\section*{Displacive and order--disorder limits of the $\phi^4$ lattice: a PbTiO$_3$-type model}

\subsection*{Problem}

Each cell of a ferroelectric perovskite carries one scalar coordinate $u_i$, the amplitude of its polar distortion along the tetragonal axis. The cells are linked as a simple cubic lattice with $z=6$ equal bonds per cell. The potential energy is
\begin{equation}
V=\sum_i\left(-\frac{A}{2}u_i^2+\frac{B}{4}u_i^4\right)+\frac{C}{2}\sum_{\langle ij\rangle}(u_i-u_j)^2 ,
\label{eq:V}
\end{equation}
with $A,B,C>0$ and each bond $\langle ij\rangle$ counted once. The coordinates obey classical statistics.

\textbf{Data.} The lattice constants of tetragonal PbTiO$_3$ at 300 K are $a$ = 3.904 \AA{} and $c$ = 4.152 \AA{} (compiled values, Wikipedia). They enter through the cell volume $a^2c$. The energy parameters are assumed:
\begin{itemize}
\item $A$ = 3 eV/\AA$^2$, $B$ = 40 eV/\AA$^4$, $C$ = 0.5 eV/\AA$^2$;
\item the dipole moment of a cell is $Z^*eu_i$ with an assumed effective charge number $Z^*$ = 5.
\end{itemize}
All temperatures and the polarization found below therefore belong to the model.

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] Find the well position, the well depth and the ratio $A/(zC)$.
\item[(b)] Evaluate the transition temperature formulas of the order--disorder limit $A\gg zC$ and of the displacive limit $A\ll zC$.
\item[(c)] Find the mean-field transition temperature at the actual ratio $A/(zC)$, and measure how far the cell is from either limit.
\item[(d)] Find the polarization of the classical ground state.
\end{enumerate}

\subsection*{Results}

Two dimensionless numbers describe the model:
\begin{equation}
x=\frac{A}{zC},\qquad t=\frac{k_BT\,B}{zCA}.
\label{eq:xt}
\end{equation}

\textbf{1. Order--disorder limit.} For $x\to\infty$ at fixed $t$ the lattice becomes an Ising model with energy $-J\sum_{\langle ij\rangle}s_is_j$, $s_i=\pm1$, and
\begin{equation}
J=\frac{CA}{B},\qquad k_BT_{\rm OD}=zJ=\frac{zCA}{B}\quad\text{(mean field)}.
\label{eq:OD}
\end{equation}

\textbf{2. Displacive limit.} For $x\to0$ self-consistent phonon theory gives
\begin{equation}
k_BT_{\rm D}=\frac{zCA}{3BW},\qquad
W=\left\langle\frac{1}{1-\gamma_{\bf q}}\right\rangle_{\bf q},\qquad
\gamma_{\bf q}=\frac1z\sum_{\boldsymbol\delta}\cos{\bf q}\cdot\boldsymbol\delta .
\label{eq:D}
\end{equation}
Here $\boldsymbol\delta$ runs over the $z$ neighbour vectors and $\langle\cdot\rangle_{\bf q}$ is the average over the Brillouin zone. For the simple cubic lattice $W$ = 1.516. On hypercubic lattices of dimension $d\le2$ the integral diverges and $T_{\rm D}=0$.

\textbf{3. Between the limits.} Single-site mean-field theory has one transition, at $t=t_{\rm MF}(x)$, with
\begin{equation}
t_{\rm MF}=\frac1\kappa,\qquad \kappa=\frac{\langle u^4\rangle}{\langle u^2\rangle^2},\qquad \frac13<t_{\rm MF}<1 .
\label{eq:kappa}
\end{equation}
The kurtosis $\kappa$ is taken at the transition. It tends to 3, the Gaussian value, for $x\to0$ and to 1, the two-valued Ising case, for $x\to\infty$. At $x=1$,
\begin{equation}
t_{\rm MF}(1)=4\left[\frac{\Gamma(3/4)}{\Gamma(1/4)}\right]^2 .
\label{eq:tone}
\end{equation}

\textbf{4. Numbers for the model.}

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Ratio $x=A/(zC)$ & 1.0\\
Well position $u_0$ & 0.274 \AA\\
Well depth $E_0$ & 56.2 meV\\
Order--disorder formula, $T_{\rm OD}$ & 2610 K\\
Displacive formula, $T_{\rm D}$ & 574 K\\
Mean field at the actual $x$, $T_{\rm MF}$ & 1190 K\\
Kurtosis at $T_{\rm MF}$ & 2.19\\
Ground-state polarization $P_0$ & 0.347 C/m$^2$\\
\hline
\end{tabular}
\end{center}

\subsection*{Solution}

\subsubsection*{(a) Wells and scales}

The on-site force vanishes where $-Au+Bu^3=0$. The minima and their depth below the central maximum are
\begin{equation}
u=\pm u_0,\qquad u_0=\sqrt{A/B},\qquad E_0=\frac{A^2}{4B}.
\label{eq:wells}
\end{equation}
With the data, $A/B$ has the unit (eV/\AA$^2$)/(eV/\AA$^4$) = \AA$^2$, so $u_0$ = 0.274 \AA. The depth has the unit (eV/\AA$^2$)$^2$/(eV/\AA$^4$) = eV, and $E_0$ = 56.2 meV.

The ratio $x$ has a direct meaning. If all neighbours of a cell are held at $u=0$, the quadratic part of its energy is $(zC-A)u^2/2$. The cell then keeps a double well for $x>1$ and has a single well for $x<1$. The model has $zC$ = 3 eV/\AA$^2$, equal to $A$. It lies on the border, $x=1$.

\subsubsection*{(b) The order--disorder formula}

Write $u_i=u_0s_i$ with real $s_i$. The energy divided by $k_BT$ becomes
\begin{equation}
\frac{V}{k_BT}=\frac{x}{t}\sum_i\left(-\frac{s_i^2}{2}+\frac{s_i^4}{4}\right)+\frac{1}{2zt}\sum_{\langle ij\rangle}(s_i-s_j)^2 ,
\label{eq:scaleds}
\end{equation}
because $Au_0^2/(k_BT)=x/t$ and $Cu_0^2/(k_BT)=1/(zt)$. For $x\to\infty$ at fixed $t$ the on-site weight concentrates at $s_i=\pm1$. There $s_i^2=1$, and a bond contributes
\begin{equation}
\frac{C}{2}u_0^2(s_i-s_j)^2=Cu_0^2(1-s_is_j).
\label{eq:bond}
\end{equation}
Up to a constant this is $-Js_is_j$ with $J=Cu_0^2=CA/B$. In mean-field theory the average $\bar s$ obeys
\begin{equation}
\bar s=\tanh\frac{zJ\bar s}{k_BT}.
\label{eq:tanh}
\end{equation}
A non-zero solution exists if the slope of the right side at $\bar s=0$ exceeds one, that is for $k_BT<zJ$. This proves Eq.~(\ref{eq:OD}). For the model
\begin{equation}
k_BT_{\rm OD}=\frac{zCA}{B}=zCu_0^2 .
\label{eq:ODnum}
\end{equation}
The energy is 225 meV, and division by $k_B$ gives $T_{\rm OD}$ = 2610 K.

\subsubsection*{(b) The displacive formula}

\textbf{Why a Gaussian distribution.} Scale the coordinates by the coupling instead, $u_i=v_i\sqrt{k_BT/(zC)}$. Then
\begin{equation}
\frac{V}{k_BT}=\sum_i\left(-\frac{x}{2}v_i^2+\frac{xt}{4}v_i^4\right)+\frac{1}{2z}\sum_{\langle ij\rangle}(v_i-v_j)^2 .
\label{eq:scaledv}
\end{equation}
For $x\to0$ at fixed $t$ both on-site coefficients vanish and the quadratic coupling remains. This motivates the premise of self-consistent phonon theory: $u_i$ has a Gaussian distribution with mean $m$ and variance $\sigma$, and the force constants are the averaged second derivatives of $V$.

\textbf{Averaged equations.} For a Gaussian variable, $\langle u^2\rangle=m^2+\sigma$ and $\langle u^3\rangle=m^3+3m\sigma$. The mean force must vanish, and the averaged on-site force constant is $K$:
\begin{equation}
m\left(-A+Bm^2+3B\sigma\right)=0,\qquad K=-A+3B(m^2+\sigma).
\label{eq:scp}
\end{equation}
A plane wave of wave vector ${\bf q}$ feels in addition the bond stiffness $C\sum_{\boldsymbol\delta}(1-\cos{\bf q}\cdot\boldsymbol\delta)=zC(1-\gamma_{\bf q})$. Equipartition gives each mode the mean square amplitude $k_BT$ divided by its force constant. Hence
\begin{equation}
\sigma=\frac{k_BT}{zC}W(r),\qquad W(r)=\left\langle\frac{1}{r+1-\gamma_{\bf q}}\right\rangle_{\bf q},\qquad r=\frac{K}{zC}.
\label{eq:sigma}
\end{equation}
The quantity $W$ of Eq.~(\ref{eq:D}) is $W(0)$.

\textbf{Symmetric phase.} With $m=0$, Eqs.~(\ref{eq:scp}) and (\ref{eq:sigma}) combine to
\begin{equation}
r=-x+3xt\,W(r).
\label{eq:soft}
\end{equation}
The left side rises with $r$ and the right side falls. If $W(0)$ is finite, a positive solution exists for $3tW(0)>1$ and reaches $r=0$ at
\begin{equation}
t_{\rm D}=\frac{1}{3W(0)} .
\label{eq:tD}
\end{equation}
At this point the force constant of the uniform mode is zero: the mode is soft. Below $t_{\rm D}$ there is no stable symmetric solution.

\textbf{Ordered phase.} With $m=\eta u_0\ne0$ the first relation of Eq.~(\ref{eq:scp}) turns the second into $K=2Bm^2$, so $r=2x\eta^2$ and
\begin{equation}
1-\eta^2=3t\,W(2x\eta^2).
\label{eq:ordered}
\end{equation}
The right side is positive, so $\eta^2<1$. Since $W(r)$ falls with $r$, it follows that $t<1/[3W(2x)]$. The transition of the theory therefore lies in the interval
\begin{equation}
\frac{1}{3W(0)}\le t_c\le\frac{1}{3W(2x)} .
\label{eq:interval}
\end{equation}
For $x\to0$ the two ends meet, and $t_c\to1/(3W)$. This proves Eq.~(\ref{eq:D}).

\textbf{Dimension.} On a hypercubic lattice with unit spacing and $z=2d$, $1-\gamma_{\bf q}\approx q^2/(2d)$ at small $q$. The integrand of $W(0)$ then behaves as $q^{d-1}/q^2$, and the integral diverges at its lower end for $d\le2$. Equation~(\ref{eq:soft}) then has a positive solution at every $t>0$, so the symmetric phase does not soften at any non-zero temperature.

\textbf{Value of $W$.} For the simple cubic lattice $\gamma_{\bf q}=(\cos q_x+\cos q_y+\cos q_z)/3$. Set $b=3(1+r)-\cos q_z$ and use $\cos q_x+\cos q_y=2\cos p\cos p'$ with $p=(q_x+q_y)/2$ and $p'=(q_x-q_y)/2$. The average over $p'$ gives $(b^2-4\cos^2p)^{-1/2}$, and the average over $p$ gives a complete elliptic integral:
\begin{equation}
W(r)=\frac{6}{\pi^2}\int_0^\pi\frac{d\theta}{b}\,K_{\rm e}\!\left(\frac{4}{b^2}\right),\qquad b=3(1+r)-\cos\theta,
\label{eq:elliptic}
\end{equation}
where $K_{\rm e}(\mu)=\int_0^{\pi/2}(1-\mu\sin^2\phi)^{-1/2}d\phi$. At $r=0$ this is Watson's integral, with the known closed form
\begin{equation}
W=\frac{\sqrt6}{32\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right),
\label{eq:watson}
\end{equation}
equal to 1.516.

\textbf{Numbers.} Division of $T_{\rm OD}$ by $3W$ = 4.55 gives $T_{\rm D}$ = 574 K. At the actual ratio $x=1$, Eq.~(\ref{eq:elliptic}) gives $W(2)$ = 0.340, and the upper end of the interval (\ref{eq:interval}) is 2560 K. This is more than four times $T_{\rm D}$. The two ends, which meet for $x\to0$, are far apart here, so $T_{\rm D}$ is the softening temperature of the symmetric phase in this theory and the interval does not fix its transition temperature.

\subsubsection*{(c) Mean-field theory at any ratio}

\textbf{Condition for the transition.} Keep the full on-site potential and replace each neighbour by the mean $m$. Up to a constant, the energy of one cell is
\begin{equation}
V_1(u)=\frac{zC-A}{2}u^2+\frac B4u^4-zCm\,u .
\label{eq:V1}
\end{equation}
To first order in $m$ the response is $\langle u\rangle=zCm\langle u^2\rangle_0/(k_BT)$, where the subscript 0 means $m=0$. In the variable $v=u\sqrt{zC/(k_BT)}$ the slope of this response is $\langle v^2\rangle$, taken with the weight
\begin{equation}
w(v)=\exp\left[-\frac{1-x}{2}v^2-\frac g4v^4\right],\qquad g=xt .
\label{eq:weight}
\end{equation}
For an even quartic potential with $B>0$ the mean $\langle u\rangle$ is a concave function of a positive field, by the Griffiths--Hurst--Sherman inequality. It grows as the cube root of a large field. A non-zero solution $\langle u\rangle=m$ therefore exists exactly when $\langle v^2\rangle>1$, and the transition is at
\begin{equation}
\langle v^2\rangle=1,\qquad\text{that is}\qquad zC\langle u^2\rangle_0=k_BT .
\label{eq:cond}
\end{equation}

\textbf{One transition.} The derivative of $\langle v^2\rangle$ with respect to $g$ is $-\frac14(\langle v^6\rangle-\langle v^2\rangle\langle v^4\rangle)$. It is negative, since $v^2$ and $v^4$ rise together. For $t\to\infty$ the average tends to 0. For $t\to0$ it tends to $1/(1-x)>1$ if $x<1$, and grows without bound if $x\ge1$. So Eq.~(\ref{eq:cond}) has one solution $t_{\rm MF}(x)$.

\textbf{Kurtosis.} Let $M_n=\langle v^n\rangle$. The integrals of $d(vw)/dv$ and $d(v^3w)/dv$ over all $v$ vanish, which gives
\begin{equation}
(1-x)M_2+gM_4=1,\qquad (1-x)M_4+gM_6=3M_2 .
\label{eq:parts}
\end{equation}
At the transition $M_2=1$. The first relation then yields $M_4=x/g=1/t$, so $\kappa=M_4/M_2^2=1/t_{\rm MF}$.

\textbf{Bounds.} The variance of $v^2$ is positive, so $M_4>M_2^2$ and $t_{\rm MF}<1$. Multiply the second relation of Eq.~(\ref{eq:parts}) by $M_2$, the first by $M_4$, and subtract:
\begin{equation}
3M_2^2-M_4=g\left(M_2M_6-M_4^2\right)>0 ,
\label{eq:bound}
\end{equation}
where the sign follows from the Cauchy--Schwarz inequality. Hence $\kappa<3$ and $t_{\rm MF}>1/3$. This proves Eq.~(\ref{eq:kappa}).

\textbf{Limits.} For $x\to0$, $g<x$ vanishes while the moments stay finite, so Eq.~(\ref{eq:bound}) gives $\kappa\to3$ and $t_{\rm MF}\to1/3$. This is Eq.~(\ref{eq:tD}) with $W$ replaced by 1: mean-field theory sets the variance to $k_BT/(zC)$, and the factor $W$ comes from the correlated motion of the cells. For $x\to\infty$ the weight in $s=u/u_0$ is
\begin{equation}
\exp\left[-\frac{x}{4t}\left(s^2-1+\frac1x\right)^2\right]
\label{eq:sharp}
\end{equation}
up to a factor. With $t<1$ it concentrates at $s^2=1$, so $\kappa\to1$ and $t_{\rm MF}\to1$, in agreement with Eq.~(\ref{eq:OD}). Numerical solutions of Eq.~(\ref{eq:cond}) connect the limits:

\begin{center}
\begin{tabular}{lll}
\hline
$x=A/(zC)$ & $t_{\rm MF}$ & $\kappa$\\
\hline
0.1 & 0.353 & 2.83\\
1 & 0.457 & 2.19\\
10 & 0.787 & 1.27\\
\hline
\end{tabular}
\end{center}

\textbf{The model at $x=1$.} The quadratic term of the weight (\ref{eq:weight}) cancels. The substitution $y=gv^4/4$ turns the moments into gamma functions:
\begin{equation}
\langle v^2\rangle=\frac{2}{\sqrt g}\,\frac{\Gamma(3/4)}{\Gamma(1/4)} .
\label{eq:quartic}
\end{equation}
Setting this to one and using $g=t$ gives Eq.~(\ref{eq:tone}), with the value 0.457. The mean-field transition temperature is
\begin{equation}
T_{\rm MF}=t_{\rm MF}(1)\,\frac{zCA}{Bk_B}=t_{\rm MF}(1)\,T_{\rm OD},
\label{eq:TMF}
\end{equation}
which is 1190 K. It lies between $T_{\rm D}$ and $T_{\rm OD}$.

Solving the transition condition (\ref{eq:cond}) for each ratio $x$ gives the plotted curve $t_{\rm MF}(x)$, which depends on no other parameter. It rises smoothly from the mean-field displacive limit 1/3 towards the order--disorder limit 1. The model, marked at $x=1$, lies between them at $t_{\rm MF}$ = 0.457, closer to the displacive value.

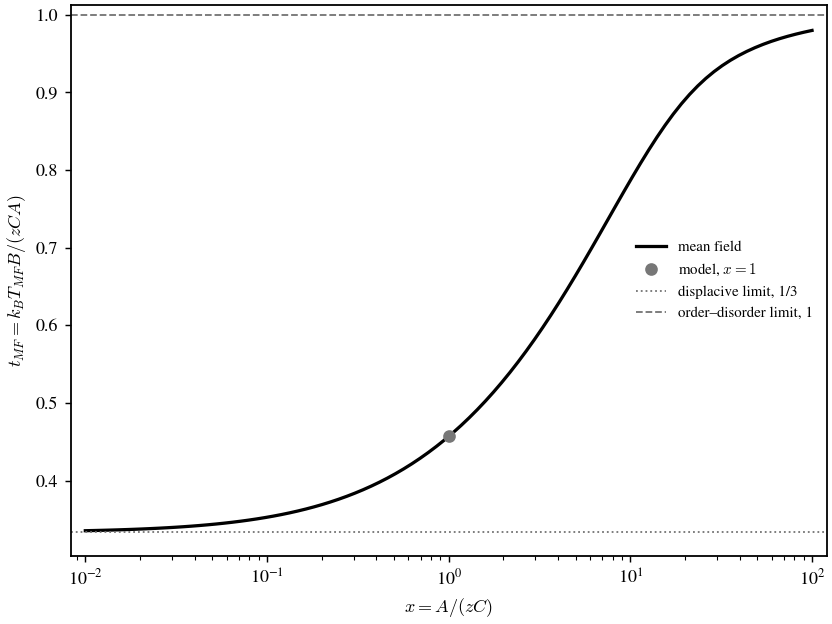

Three measures show the intermediate character at $T_{\rm MF}$:
\begin{itemize}
\item The kurtosis is 2.19, between the Ising value 1 and the Gaussian value 3.
\item The ratio $E_0/(k_BT_{\rm MF})$ is 0.547. The thermal energy exceeds the well depth, so the cell is not confined to two positions.
\item By Eq.~(\ref{eq:cond}) the root-mean-square displacement is $\sqrt{k_BT_{\rm MF}/(zC)}$ = 0.185 \AA, compared with $u_0$ = 0.274 \AA.
\end{itemize}

\subsubsection*{(d) Ground-state polarization}

The uniform states $u_i=u_0$ and $u_i=-u_0$ minimize every on-site term, and every bond term is zero. They are the classical ground states. The dipole moment per volume has the magnitude
\begin{equation}
P_0=\frac{Z^*eu_0}{a^2c}.
\label{eq:P}
\end{equation}
The cell volume is $a^2c$ = 63.3 \AA$^3$. With $e$ in C, $u_0$ in m and the volume in m$^3$, the result is $P_0$ = 0.347 C/m$^2$.